# Solution key: total off-current of a block when threshold voltages are correlated

## Question

A block of subthreshold logic runs at a fixed supply $V_{DD}$ = 0.3 V and temperature $T$ = 300 K. It contains $M$ = 1000 nominally identical inverters with their inputs held low. In each inverter the n-channel transistor is off, with $V_{GS}=0$ and $V_{DS}=V_{DD}$. Its current is modelled as

$$I_i = I_m \exp\!\left(-\frac{V_{T,i}-V_0}{n\,\phi_t}\right),\qquad \phi_t=\frac{kT}{q}.$$

The threshold voltage $V_{T,i}$ at this drain bias is Gaussian with mean $V_0$ and standard deviation $\sigma$. The current $I_m$ and the slope factor $n$ are the same for all devices.

The parameters of this model system are assumed: $n$ = 1.4, $\sigma$ = 30 mV and $I_m$ = 0.1 nA.

With $s=\sigma/(n\phi_t)$, the result for independent devices is

$$\frac{\operatorname{Var}(\sum I_i)}{\langle\sum I_i\rangle^2}=\frac{e^{s^2}-1}{M}.$$

(a) Derive this result and identify the step that uses independence.

(b) Drop independence: let part of each threshold deviation be common to the whole block. Derive the new relative variance and its first-order correction.

(c) Find the Fenton–Wilkinson lognormal for the sum and its limit for large $M$.

(d) Evaluate the correction for an assumed common threshold deviation of standard deviation $\sigma_G$ = 5 mV.

Averages are taken over an ensemble of nominally identical blocks. "Relative variance" means variance divided by the squared mean.

## Solution

### (a) Where independence enters (4 marks)

Write $I_i=I_m e^{x_i}$, where $x_i=-(V_{T,i}-V_0)/(n\phi_t)$ is Gaussian with mean zero and variance $s^2$. The exponential is monotonic and the median of $x_i$ is zero, so the median current is $I_m$.

For a Gaussian variable $x$ of mean zero, $\langle e^{x}\rangle=e^{\langle x^2\rangle/2}$. Applying this to $x_i$ and to $2x_i$ gives

$$\langle I_i\rangle=I_m e^{s^2/2},\qquad \langle I_i^2\rangle=I_m^2e^{2s^2},\qquad \frac{\operatorname{Var}(I_i)}{\langle I_i\rangle^2}=e^{s^2}-1.$$

These are statements about one device, so they do not use independence. The mean of the sum, $M I_m e^{s^2/2}$, does not use it either, because averaging is linear.

The variance of the sum is

$$\operatorname{Var}\Big(\sum_i I_i\Big)=\sum_i\operatorname{Var}(I_i)+\sum_{i\neq j}\operatorname{Cov}(I_i,I_j).$$

**Independence enters here**: it sets all $M(M-1)$ covariances to zero. The remaining $M$ equal variances, divided by $M^2\langle I_i\rangle^2$, give $(e^{s^2}-1)/M$.

### (b) The correction (5 marks)

Split the threshold deviation into a common part and a local part:

$$V_{T,i}=V_0+\Delta_G+\Delta_{L,i}.$$

All these parts are independent Gaussians of mean zero. The variance of $\Delta_G$ is $\sigma_G^2$, and that of each $\Delta_{L,i}$ is $\sigma^2-\sigma_G^2$. The total variance of one device is therefore still $\sigma^2$, and every single-device result of part (a) stands. Two different devices now have the correlation coefficient

$$\rho=\frac{\sigma_G^2}{\sigma^2}.$$

For $i\neq j$, the sum $x_i+x_j$ is Gaussian with variance $2s^2(1+\rho)$. Hence

$$\langle I_iI_j\rangle=I_m^2e^{s^2(1+\rho)},\qquad \frac{\operatorname{Cov}(I_i,I_j)}{\langle I_i\rangle^2}=e^{\rho s^2}-1.$$

Adding the $M$ variances and $M(M-1)$ covariances and dividing by $M^2\langle I_i\rangle^2$ gives

$$\boxed{\;r=\frac{e^{s^2}-1}{M}+\left(1-\frac1M\right)\left(e^{\rho s^2}-1\right)\;}$$

The second term is the correction. To first order in $\rho$, at fixed $s$ and $M$, it is

$$\delta r_1=\left(1-\frac1M\right)\rho s^2 .$$

Since $e^y-1>y$ for $y>0$, this first-order term lies below the full correction for $\rho>0$ and $M>1$.

The independent term falls as $1/M$, whereas the correction rises towards $e^{\rho s^2}-1$. Setting the two terms equal gives the crossover size

$$M^*=1+\frac{e^{s^2}-1}{e^{\rho s^2}-1}.$$

For $M>M^*$ the correction is the larger term.

### (c) The matched lognormal (3 marks)

The Fenton–Wilkinson construction assigns to the sum a lognormal with the same mean and variance. If its logarithm has variance $S^2$, its relative variance is $e^{S^2}-1$. Therefore

$$S^2=\ln(1+r),\qquad \text{median}=\frac{M I_m e^{s^2/2}}{\sqrt{1+r}}.$$

Independence thus affects both the width and the median of the matched distribution, while its mean is unchanged.

For $M\to\infty$ at fixed $\rho$, $r\to e^{\rho s^2}-1$ and $S^2\to\rho s^2$. The median per device tends to $I_m e^{(1-\rho)s^2/2}$.

This limit can be checked without matching moments. At fixed $\Delta_G$ the currents are independent and identically distributed with finite mean, so by the law of large numbers

$$\frac1M\sum_i I_i\;\to\; I_m\,e^{-\Delta_G/(n\phi_t)}\,e^{(1-\rho)s^2/2}.$$

Because $\Delta_G$ is Gaussian, the right-hand side is lognormal. Its logarithm has variance $\rho s^2$ and its median is the one just found. The matched lognormal therefore has the correct limiting distribution for $\rho>0$.

### (d) Size at the stated supply (5 marks)

The thermal voltage is $\phi_t$ = 25.9 mV, which gives $s$ = 0.829. The correlation coefficient is $\rho$ = 0.0278.

| Quantity | Value |
|---|---|
| Independent term, $(e^{s^2}-1)/M$ | 9.88 × 10⁻⁴ |
| First-order correction, $\delta r_1$ | 0.0191 |
| Full correction | 0.0192 |
| Relative variance, $r$ | 0.0202 |
| Crossover size, $M^*$ | 52.3 |

The full correction is 19.5 times the independent term. The first-order expression misses 0.95 percent of it. The correlation coefficient is small, but it acts through $M(M-1)$ pairs, and the block is larger than $M^*$.

The relative variance $r$ and its two terms are plotted against the number of inverters $M$, with $T$ = 300 K, $n$ = 1.4, $\sigma$ = 30 mV and $\sigma_G$ = 5 mV held fixed. The independent term keeps falling as $1/M$, while the correction levels off. The two cross at $M^*$, and well beyond it the total follows the correction.

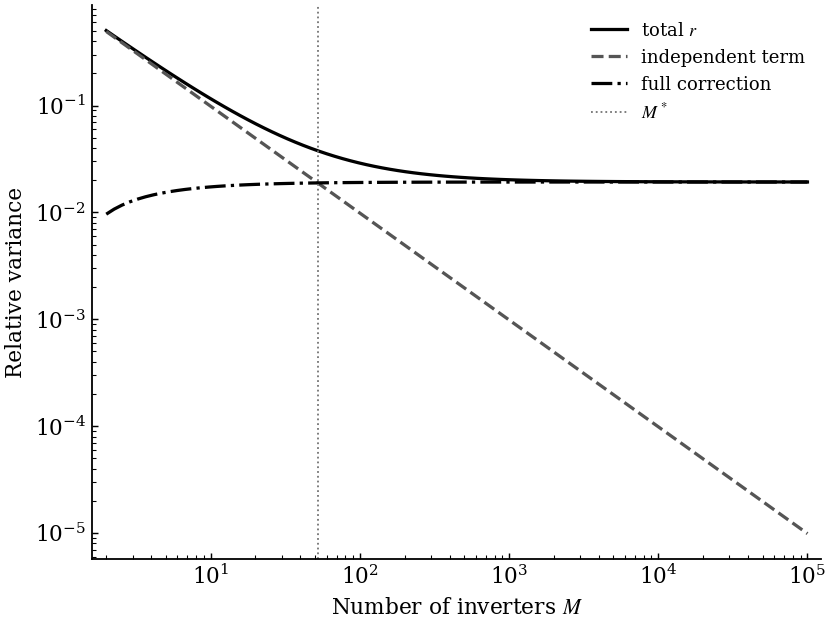

The leakage power through these transistors is $P=V_{DD}\sum_i I_i$. Since $V_{DD}$ is fixed, $P$ has the same relative variance as the current. Its mean is

$$\langle P\rangle=V_{DD}\,M I_m e^{s^2/2},$$

which equals 42.3 nW in both cases. Its standard deviation, $\langle P\rangle\sqrt r$, rises from 1.33 nW for independent devices to 6.02 nW with the common part.

A power limit placed three logarithmic standard deviations above the median of the matched lognormal is

$$P_3=\langle P\rangle\,e^{3S-S^2/2}.$$

Under that lognormal, a fraction of 0.135 percent of blocks exceeds $P_3$. The limit is 1.10 times the mean power for independent devices and 1.51 times the mean power with the common part.

Enlarging the block at the same $\rho$ cannot remove this spread: as $M\to\infty$ the relative standard deviation tends to $\sqrt{e^{\rho s^2}-1}$, here 13.9 percent.

**Final answer:** dropping independence leaves the mean leakage unchanged and adds $(1-1/M)(e^{\rho s^2}-1)$ to its relative variance. For the assumed parameters at 0.3 V, this raises the relative standard deviation from 3.14 percent to 14.2 percent.